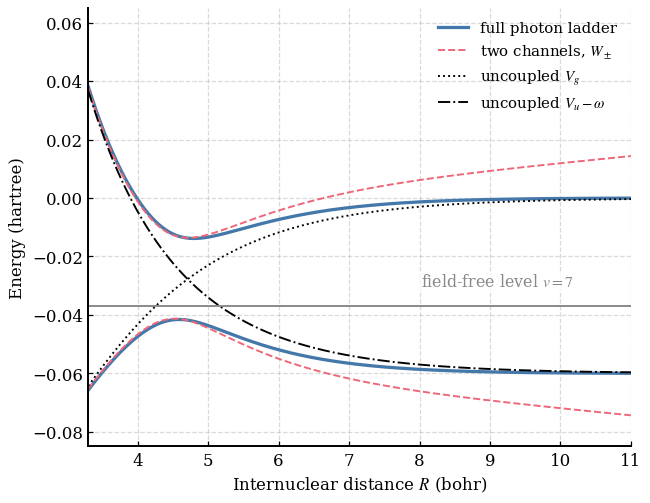

**Exercise**

A one-electron molecular ion, modelled on H$_2^+$ but with rounded parameters, lies along the polarization axis of a laser field of amplitude $E_0$. The curves are energies at fixed nuclei; rotation and ionization are left out. Atomic units are used throughout.

Without coupling, the ion has a binding curve $V_g$ and a repulsive curve $V_u$. Both end at the same separated fragments, at energy zero. The figure shows $V_u$ lowered by one photon energy $\omega$, so a passage from dotted to dash-dotted means that one photon has been absorbed.

The field couples the two curves with strength $V=E_0R/4$. If only these two channels are kept, their coupled energies $W_\pm$ are separated by

$$W_+-W_-=\sqrt{\delta^2+4V^2},$$

where $\delta$ is the distance between the black curves at the same $R$. The blue curves also include the channels with more photons absorbed or emitted.

1. **The photon.** Find $\omega$ from the black curves.
2. **The obstacle.** Still using only the black curves, follow an ion in level $v=7$ outwards from the left. Would one photon give it enough energy to separate? Can its nuclei, moving classically, reach the crossing?
3. **The gap.** Now use the blue curves. Find $E_0$ from their separation at the crossing, and decide whether $v=7$ is still held back.
4. **The threshold.** Estimate the fraction of the present intensity at which the barrier top would just meet the $v=7$ line. Assume that the top sinks in proportion to $E_0$.
5. **The far side.** Find $V$ at $R=11$ bohr from the dashed curves and compare it with $V$ at the crossing. Then explain why the blue curves nevertheless return to the black ones. Hint: where would $V_u+\omega$ lie at this distance?

**Worked solution**

**1.** At the right edge both electronic states have nearly reached the fragment limit, so the remaining distance between the black curves is the photon energy. The dotted curve ends at about 0 and the dash-dotted one at about $-0.060$, giving $\omega\approx0.060$ hartree, or 1.6 eV.

**2.** The energy is sufficient. The grey line lies at about $-0.037$, and the outgoing channel ends at $-0.060$. The fragments would share

$$-0.037-(-0.060)=0.023\ \text{hartree}.$$

The path is the difficulty. Going outwards, the grey line meets the dotted curve before the black curves cross. There the nuclei have no kinetic energy left and turn back. The crossing lies at about $-0.028$, so they are short by 0.009 hartree. An open exit and a reachable exit are separate conditions.

**3.** The black curves cross near $R=4.7$ bohr. There the blue curves lie at about $-0.014$ and $-0.042$, a gap of 0.028 hartree. Since $\delta=0$ at the crossing, the gap is $2V$:

$$V\approx0.014,\qquad E_0=\frac{4V}{R}\approx\frac{4\times0.014}{4.7}\approx0.012.$$

The two-channel formula is safe here because the dashed and blue curves nearly coincide at this distance.

Now follow the grey line across the whole figure: it passes through the gap without touching either blue curve. Nuclei that stay on the lower curve can therefore travel from the bound side to the fragments. The field has supplied the photon and also lowered the barrier.

A calculation with moving nuclei supports this. A 76 fs pulse with this peak field removes about 91% of the population of $v=7$ from the bound levels. With a peak field of 0.002, the loss is only about 0.5%.

**4.** The field has lowered the top from $-0.028$ to $-0.042$, a drop of 0.014. To meet $v=7$, a drop of 0.009 is enough. Hence

$$\frac{E_{\text{threshold}}}{E_0}\approx\frac{0.009}{0.014}\approx0.64,\qquad
\frac{I_{\text{threshold}}}{I}\approx0.64^2\approx0.4.$$

This marks where the classical path opens. The loss itself need not start sharply there, since nuclei can tunnel and the field can shift the level.

**5.** At the right edge the dashed curves lie at about $+0.014$ and $-0.074$, so they are 0.088 apart. With $\delta\approx0.060$,

$$2V\approx\sqrt{0.088^2-0.060^2}\approx0.064,\qquad V\approx0.032\ \text{hartree}.$$

This is more than twice the coupling at the crossing, and it gives $E_0=4\times0.032/11\approx0.012$ again. The blue curves return to the black ones where the coupling is *stronger*.

The missing neighbours explain this. At large $R$, $V_u+\omega$ lies near $+0.060$, as far above $V_g$ as $V_u-\omega$ lies below it. Coupled levels repel: the lower neighbour pushes $V_g$ up, and the upper one pushes it down equally. The two-channel model keeps only the upward push, so its upper curve climbs. In the same way, $V_u-\omega$ sits midway between $V_g$ and $V_g-2\omega$, and its shifts cancel too.

Near the crossing there is no such balance. One neighbour has the same energy, while the other is about $2\omega$ away, so the near one dominates and the gap opens. What reshapes the bond is a strong coupling to one channel that the others cannot offset.